The Levy–Perdew–Sahni equation for the density amplitude

The square root of the ground-state density n of N interacting electrons obeys a one-particle Schrödinger equation,

  [−½∇² + v + v_eff] √n = −I √n.

Here v is the external potential, I is the ionization energy, and v_eff is a local potential that is nowhere negative. This page derives the equation from the many-electron Schrödinger equation, obtains the decay of the density from it, expresses v_eff through Kohn–Sham quantities, and solves it to first order in 1/Z for Li⁺ and the two-electron series.

1. Conventions and premises

We use Hartree atomic units, ħ = m_e = e = 4πε₀ = 1, so lengths are in bohr and energies in hartree. The symbol x_j = (r_j, σ_j) stands for the position and spin of electron j, and an integral over x_j includes the spin sum. As an argument of a function and in |r − r′|, r is a position vector. In radial expressions such as Z/r or e^(−kr) it is the distance from the origin.

Premise P1. There are N ≥ 2 electrons, with the nonrelativistic Hamiltonian

  H_N = Σ_i [−½∇_i² + v(r_i)] + Σ_(i<j) 1/|r_i − r_j|.   (1)

The potential v of the fixed nuclei is real, local and independent of spin, and it tends to zero at large r uniformly in direction.

Premise P2. Ψ(x_1, …, x_N) is a normalized, antisymmetric ground state of H_N with energy E_N. We take Ψ real, which is possible because the real and imaginary parts of an eigenfunction of the real operator (1) each satisfy the same eigenvalue equation. E_(N−1) is the ground-state energy of N − 1 electrons in the same potential v, and the ionization energy I = E_(N−1) − E_N is positive.

Premise P3. The density

  n(r) = N Σ_σ ∫ Ψ(r, σ, x_2, …, x_N)² dx_2 … dx_N   (2)

is positive and continuous and tends to zero at infinity. Away from the nuclei √n is twice continuously differentiable, and derivatives with respect to r may be taken under the integrals over the other electrons.

Further premises are stated where they enter.

2. Factorizing the wave function

Single out electron 1, call its position r, and let ∇ act on r. Define the density amplitude χ = √n. Since χ is positive, we can define a function Φ by

  Ψ = √(n/N) Φ = χ(r) Φ(σ, x_2, …, x_N; r)/√N.   (3)

From here on, the bracket ⟨A|B⟩ means the sum over σ and the integral over x_2, …, x_N of the product AB at fixed r. Every bracket is therefore a function of r. Inserting (3) into (2) gives n = n⟨Φ|Φ⟩, so

  ⟨Φ|Φ⟩ = 1 at every r.   (4)

Thus Φ² is the probability distribution of all remaining variables, given that one electron is at r, and Φ is called the conditional amplitude.

The right side of (4) does not depend on r. Taking the gradient gives 2⟨Φ|∇Φ⟩ = 0, because Φ is real. Taking the divergence of that result gives ⟨∇Φ|∇Φ⟩ + ⟨Φ|∇²Φ⟩ = 0, where the first bracket includes the scalar product of the two gradients. We have the two identities

  ⟨Φ|∇Φ⟩ = 0,   ⟨Φ|∇²Φ⟩ = −⟨∇Φ|∇Φ⟩.   (5)

3. Projecting the Schrödinger equation

Sort the terms of (1) into those that contain electron 1 and those that do not:

  H_N = −½∇² + v(r) + Σ_(j≥2) 1/|r − r_j| + H_(N−1).   (6)

H_(N−1) is the Hamiltonian (1) for electrons 2 to N. It does not act on r, so it commutes with χ(r).

Insert (3) into H_N Ψ = E_N Ψ and cancel the constant 1/√N. The product rule, ∇²(χΦ) = Φ∇²χ + 2∇χ·∇Φ + χ∇²Φ, gives

  −½Φ∇²χ − ∇χ·∇Φ − ½χ∇²Φ + χ [v + Σ_(j≥2) 1/|r − r_j| + H_(N−1)] Φ = E_N χΦ.   (7)

Multiply (7) by Φ and form the bracket, taking the terms in order:

• The first term becomes −½∇²χ, by (4).
• The second term vanishes, by the first identity in (5).
• The third term becomes +½⟨∇Φ|∇Φ⟩χ, by the second identity in (5).
• The term with v becomes vχ, and the right side becomes E_N χ, both by (4).
• The repulsion and H_(N−1) become expectation values in Φ, multiplied by χ.

The result is

  −½∇²χ + [v + ½⟨∇Φ|∇Φ⟩ + ⟨Φ|Σ_(j≥2) 1/|r − r_j| |Φ⟩ + ⟨Φ|H_(N−1)|Φ⟩] χ = E_N χ.   (8)

Now subtract E_(N−1)χ from both sides. On the left, (4) lets us move the constant inside the last bracket. On the right, E_N − E_(N−1) = −I. Define

  v_cond(r) = ⟨Φ| Σ_(j≥2) 1/|r − r_j| |Φ⟩,
  v_kin(r) = ½⟨∇Φ|∇Φ⟩,
  v_ion(r) = ⟨Φ| H_(N−1) − E_(N−1) |Φ⟩.   (9)

Equation (8) then becomes the Levy–Perdew–Sahni equation,

  [−½∇² + v + v_eff] √n = −I √n,   v_eff = v_cond + v_kin + v_ion.   (10)

It holds under P1 to P3. All three parts of v_eff act by multiplication, and the equation has three spatial variables whatever the value of N.

4. The sign of the effective potential

Each part of v_eff is non-negative.

The potential v_cond is the electrostatic repulsion from the other N − 1 electrons, distributed according to Φ². Its integrand is a product of non-negative factors, so v_cond ≥ 0.

The potential v_kin measures how fast the conditional amplitude changes when the selected electron moves. It is an integral of squares, so v_kin ≥ 0.

The potential v_ion is the mean excitation energy of the N − 1 electrons left behind. At fixed r and σ, Φ inherits from Ψ its antisymmetry in x_2, …, x_N. It is therefore an admissible trial function for H_(N−1), and the variational principle makes the expectation value of H_(N−1) − E_(N−1) non-negative. Summing over σ gives v_ion ≥ 0.

Adding the three inequalities gives v_eff ≥ 0 at every point.

The same factorization splits the kinetic energy. By antisymmetry each electron contributes equally, so T = (N/2) ∫⟨∇Ψ|∇Ψ⟩ d³r. From (3), √N ∇Ψ = Φ∇χ + χ∇Φ, and the cross term in its square vanishes by (5). Hence

  T = T_W + ∫ n v_kin d³r,   T_W = ½ ∫ |∇χ|² d³r.   (11)

T_W is the von Weizsäcker kinetic energy, and v_kin ≥ 0 implies T ≥ T_W.

5. The decay of the density

Put κ = √(2I) and rearrange (10):

  ∇²χ = qχ,   q(r) = κ² + 2v + 2v_eff.   (12)

We compare χ with w = C e^(−kr)/r, where C and k are positive constants. For r > 0 this function satisfies ∇²w = k²w.

Upper bound. Choose any k with 0 < k < κ. Since v tends to zero and v_eff ≥ 0, there is a radius R, enclosing all nuclei, such that q ≥ k² for r ≥ R. Choose C large enough that w ≥ χ on the sphere r = R. Outside that sphere the difference D = χ − w obeys

  ∇²D = qχ − k²w ≥ k²D.

Suppose D were positive somewhere outside. It is not positive on the sphere and it tends to zero at infinity, so it would reach a positive maximum at some point with r > R. At a maximum ∇²D ≤ 0, whereas the inequality demands ∇²D ≥ k²D > 0. This is a contradiction, so χ ≤ w, which means

  n(r) ≤ C² e^(−2kr)/r² for r ≥ R, for each k < κ.   (13)

The constants C and R depend on k. This bound follows from P1 to P3, through the sign of v_eff.

Lower bound. The inequality v_eff ≥ 0 puts no upper limit on q, so the opposite bound takes a further premise.

Premise P4. The potential v_eff tends to zero at large r, uniformly in direction. Because its three parts are non-negative, this is the same as requiring each to vanish: as one electron is taken away, its repulsion from the others dies out, Φ stops changing with r, and the mean energy of the remaining electrons tends to E_(N−1).

Under P4, q tends to κ². For any k > κ there is then a radius R beyond which q ≤ k². Since χ is positive on the sphere r = R, we can choose C > 0 small enough that w ≤ χ there. The difference D = w − χ obeys ∇²D = k²w − qχ ≥ k²D, and the same argument about a maximum gives χ ≥ w for r ≥ R.

Take logarithms of both bounds, divide by r, let r grow, and then let k approach κ from either side. The result is

  lim (r→∞) [ln n(r)]/r = −2√(2I).   (14)

This is the meaning of the statement that n decays as exp(−2√(2I) r). It allows a power of r in front of the exponential, which one more premise determines.

Premise P5. The system is an atom or ion with v = −Z/r and a spherical density, and v_eff = (N − 1)/r + O(1/r²) at large r.

The total potential in (10) is then −Q/r + O(1/r²), with Q = Z − N + 1. For f = r^β e^(−κr), the radial Laplacian f″ + 2f′/r gives

  −½∇²f/f = −κ²/2 + κ(β + 1)/r − β(β + 1)/(2r²).

The constant term equals −I, as (10) requires. The 1/r term cancels −Q/r if κ(β + 1) = Q. The remaining mismatch is O(1/r²), which is integrable at infinity. By the Liouville–Green theorem on asymptotic solutions, the decaying solution of the radial equation is then asymptotic to a constant times f:

  n(r) ~ const × r^(2β) e^(−2κr),   β = (Z − N + 1)/κ − 1.   (15)

6. The Kohn–Sham form of the effective potential

Premise P6. The same density n is the density of a ground-state determinant of non-interacting electrons in a local potential v_s = v + v_H + v_xc. Here v_H(r) = ∫ n(r′)/|r − r′| d³r′ is the Hartree potential, and the relation defines the exchange-correlation potential v_xc up to a constant. The occupied orbitals are real and satisfy

  [−½∇² + v_s] φ_i = ε_i φ_i,   n = Σ_i φ_i².   (16)

The index i runs from 1 to N, so a doubly occupied orbital is listed twice. The highest occupied eigenvalue is called ε_max.

Write φ_i = χu_i. Then Σ_i u_i² = 1, which plays the part of (4). Differentiating it once and twice gives

  Σ_i u_i ∇u_i = 0,   Σ_i u_i ∇²u_i = −Σ_i |∇u_i|².

Insert φ_i = χu_i into (16), multiply by u_i and sum over i. The term containing ∇χ drops out as in section 3, leaving

  −½∇²χ + [v_s + ½ Σ_i |∇u_i|²] χ = (Σ_i ε_i u_i²) χ.

Adding Σ_i (ε_max − ε_i) u_i² χ to both sides gives

  [−½∇² + v + v_H + v_xc + v_P] χ = ε_max χ,   (17)

where the Pauli potential is

  v_P = ½ Σ_i |∇u_i|² + Σ_i (ε_max − ε_i) u_i².   (18)

Every term in (18) is non-negative, so v_P ≥ 0.

Equations (10) and (17) contain the same positive function χ. Divide each by χ and subtract, so that ∇²χ/χ and v cancel:

  v_eff = v_H + v_xc + v_P − (I + ε_max).

A constant added to v_xc shifts every ε_i by that constant and leaves v_P unchanged. We fix the constant by the convention ε_max = −I, and obtain

  v_eff = v_H + v_xc + v_P.   (19)

If P4 holds and v_H and v_P also vanish at infinity, this convention is the one in which v_xc vanishes at infinity.

To connect (18) with orbital-free theory, split the non-interacting kinetic energy as in (11):

  T_s = ½ Σ_i ∫ |∇φ_i|² d³r = T_W + T_P,   T_P = ½ ∫ n Σ_i |∇u_i|² d³r.

An integration by parts gives δT_W = −∫ (∇²χ) δχ d³r, and δn = 2χ δχ, so δT_W/δn = −∇²χ/(2χ). Where T_s is differentiable as a functional of n, the density obeys the Euler equation δT_s/δn + v_s = μ, with μ the Lagrange multiplier for the electron number. Comparison with (17) gives δT_P/δn = v_P + μ − ε_max. With the choice μ = ε_max, the Pauli potential is the functional derivative of the Pauli kinetic energy T_P, and (10) is the orbital-free Euler equation multiplied by √n.

7. Illustration: Li⁺ and the two-electron series

Take N = 2, v = −Z/r and the singlet ground state. The one-electron ion has E_1 = −Z²/2. The Kohn–Sham system has one doubly occupied orbital, so u_1 = u_2 = 1/√2 and ε_1 = ε_2 = ε_max. Equation (18) gives v_P = 0, and (19) becomes v_xc = v_eff − v_H.

Introduce the scaled position s = Zr and the parameter λ = 1/Z. Then

  H_2/Z² = −½∇_1² − ½∇_2² − 1/s_1 − 1/s_2 + λ/|s_1 − s_2|,

with the derivatives now taken with respect to the scaled positions.

Premise P7. The energy, χ and Φ can be expanded in powers of λ at fixed scaled positions. We keep the terms through first order in λ.

The potential. At λ = 0 both electrons occupy ψ₀(s) = e^(−s)/√π. The zeroth-order conditional amplitude Φ₀ is ψ₀(s_2) times the singlet spin function, and it does not depend on the position of electron 1. Hence ∇Φ is of order λ, and v_kin/Z² is of order λ². Also (H_1 − E_1)Φ₀ = 0, which removes the zeroth-order term and both first-order cross terms from v_ion. So v_ion/Z² is of order λ² too.

At first order there remains v_cond, evaluated with Φ₀. It is the potential of a spherical cloud of unit charge, and the shell theorem gives v_eff/Z² = λU(s) + O(λ²), with

  U(s) = (1/s) ∫₀^s 4t² e^(−2t) dt + ∫_s^∞ 4t e^(−2t) dt = [1 − (1 + s) e^(−2s)]/s.   (20)

The zeroth-order density consists of two such clouds. To this order, therefore,

  v_eff = Z U(Zr),   v_H = 2Z U(Zr),   v_xc = −Z U(Zr).

Since U(0) = 1, v_eff equals Z at the nucleus. At large r it approaches 1/r, in agreement with P4 and P5.

The eigenvalue. Write

  χ = √(2Z³/π) e^(−s) [1 + λg(s) + …],   −I/Z² = −½ + λc + ….

Insert these into (10). The zeroth order is the hydrogenic equation. With primes for derivatives in s, the first order is

  −½g″ − g′/s + g′ + U = c.

Multiplying by −2s² e^(−2s) turns this into

  (s² e^(−2s) g′)′ = 2s² e^(−2s) (U − c).   (21)

The quantity s² e^(−2s) g′ must vanish at s = 0 for χ to be finite there, and at infinity for χ to be normalizable. The integral of the right side of (21) over all s is therefore zero. Since ∫₀^∞ 4s² e^(−2s) ds = 1, this fixes

  c = ∫₀^∞ 4s² e^(−2s) U ds = ∫₀^∞ [4s e^(−2s) − 4(s + s²) e^(−4s)] ds = 1 − 3/8 = 5/8.

The ionization energy follows, and expanding κ = √(2I) and β = (Z − 1)/κ − 1 gives the decay parameters:

  I = Z²/2 − 5Z/8 + O(1),   κ = Z − 5/8 + O(1/Z),   β = −3/(8Z) + O(1/Z²).   (22)

The amplitude. Integrating (21) from s to infinity with c = 5/8 gives

  s² e^(−2s) g′ = e^(−2s) (5s²/8 − 3s/8 − 3/16) + e^(−4s) (s²/2 + 3s/4 + 3/16),

that is,

  g′(s) = 5/8 − 3/(8s) − 3/(16s²) + e^(−2s) [1/2 + 3/(4s) + 3/(16s²)].   (23)

Define the local decay rate of the amplitude as γ(r) = −d(ln χ)/dr. Then

  γ(r) = Z − g′(Zr) + O(1/Z).   (24)

Expanding the exponential in (23) shows that the singular and constant terms cancel as s → 0. Hence g′(0) = 0, and γ = Z at the nucleus. At large s, (23) and (24) give

  γ = Z − 5/8 + 3/(8Zr) + 3/(16Z²r²),

up to exponentially small terms. The asymptotic form (15) has the decay rate κ − β/r. With κ and β from (22), this reproduces the constant and the 1/r term of the solution just found.

A check on the density. The Hellmann–Feynman theorem requires ∫ (n/r) d³r = −dE_2/dZ. From E_2 = E_1 − I = −Z² + 5Z/8 + O(1), the right side is 2Z − 5/8 to this order. Our amplitude gives for the left side

  2Z + 16 ∫₀^∞ s e^(−2s) g ds.

Normalization of n demands ∫₀^∞ s² e^(−2s) g ds = 0, so we may replace s by s − s² in the integrand. Because (s − s²) e^(−2s) is half the derivative of s² e^(−2s), an integration by parts gives

  2Z − 8 ∫₀^∞ s² e^(−2s) g′ ds = 2Z − 8 × 5/64 = 2Z − 5/8,

as required.

A bound without truncation. The expectation value of H_2 in the λ = 0 wave function is −Z² + cZ. By the variational principle E_2 cannot exceed it, so I ≥ Z²/2 − 5Z/8. For Z > 5/4 the bound (13) therefore holds for the untruncated ground-state density with every positive k below κ_low = √(Z² − 5Z/4).

Numbers. Along the series, the truncated expressions (22) and the bound give the following values, with I in hartree and κ and κ_low in bohr⁻¹.

  Z | I | κ | β | κ_low
  3 | 2.625 | 2.375 | -0.1250 | 2.291
  4 | 5.500 | 3.375 | -0.0938 | 3.317
  5 | 9.375 | 4.375 | -0.0750 | 4.330
  6 | 14.250 | 5.375 | -0.0625 | 5.339

For Li⁺, Z = 3, equations (20), (23) and (24) give the first-order profiles below. The distance r is in bohr, the potentials are in hartree, and the two decay rates are in bohr⁻¹.

  r | v_eff = −v_xc | v_H | γ(r) | κ − β/r
  0.10 | 2.865 | 5.731 | 2.919 | 3.625
  0.25 | 2.438 | 4.876 | 2.799 | 2.875
  0.50 | 1.751 | 3.502 | 2.654 | 2.625
  1.00 | 0.990 | 1.980 | 2.519 | 2.500
  2.00 | 0.500 | 1.000 | 2.443 | 2.438
  4.00 | 0.250 | 0.500 | 2.408 | 2.406

In the last row v_eff agrees with 1/r to the figures shown. The two decay rates there differ, before rounding, by 0.0013 bohr⁻¹, which is the term 3/(16Z²r²).

The local decay rate γ(r) falls from its value Z at the nucleus toward κ = 2.375 bohr⁻¹, which it approaches only slowly because of the power of r in (15). The figure shows it on a logarithmic r axis together with the asymptotic form κ − β/r, both for Li⁺, Z = 3, to first order in 1/Z. The two curves stay close beyond about 0.5 bohr, while near the nucleus the asymptotic form grows without bound and γ stays below Z.

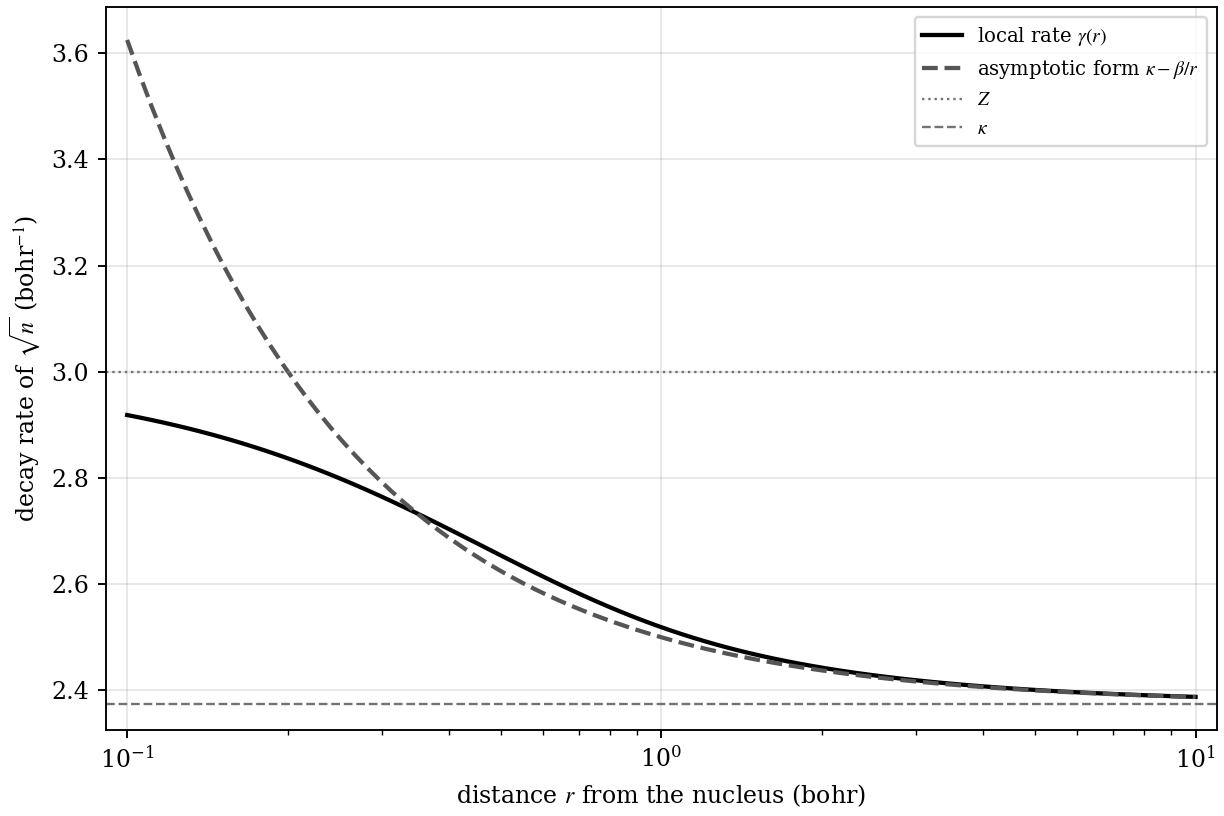

To first order in 1/Z, Li⁺ thus has an ionization energy of 2.625 hartree, or 71.4 eV, and its density decays with the exponent 2κ = 4.75 bohr⁻¹. Without truncation, the ground-state density of the Hamiltonian (1) for Li⁺ falls off at least as fast as e^(−2kr) for every 2k below 4.58 bohr⁻¹.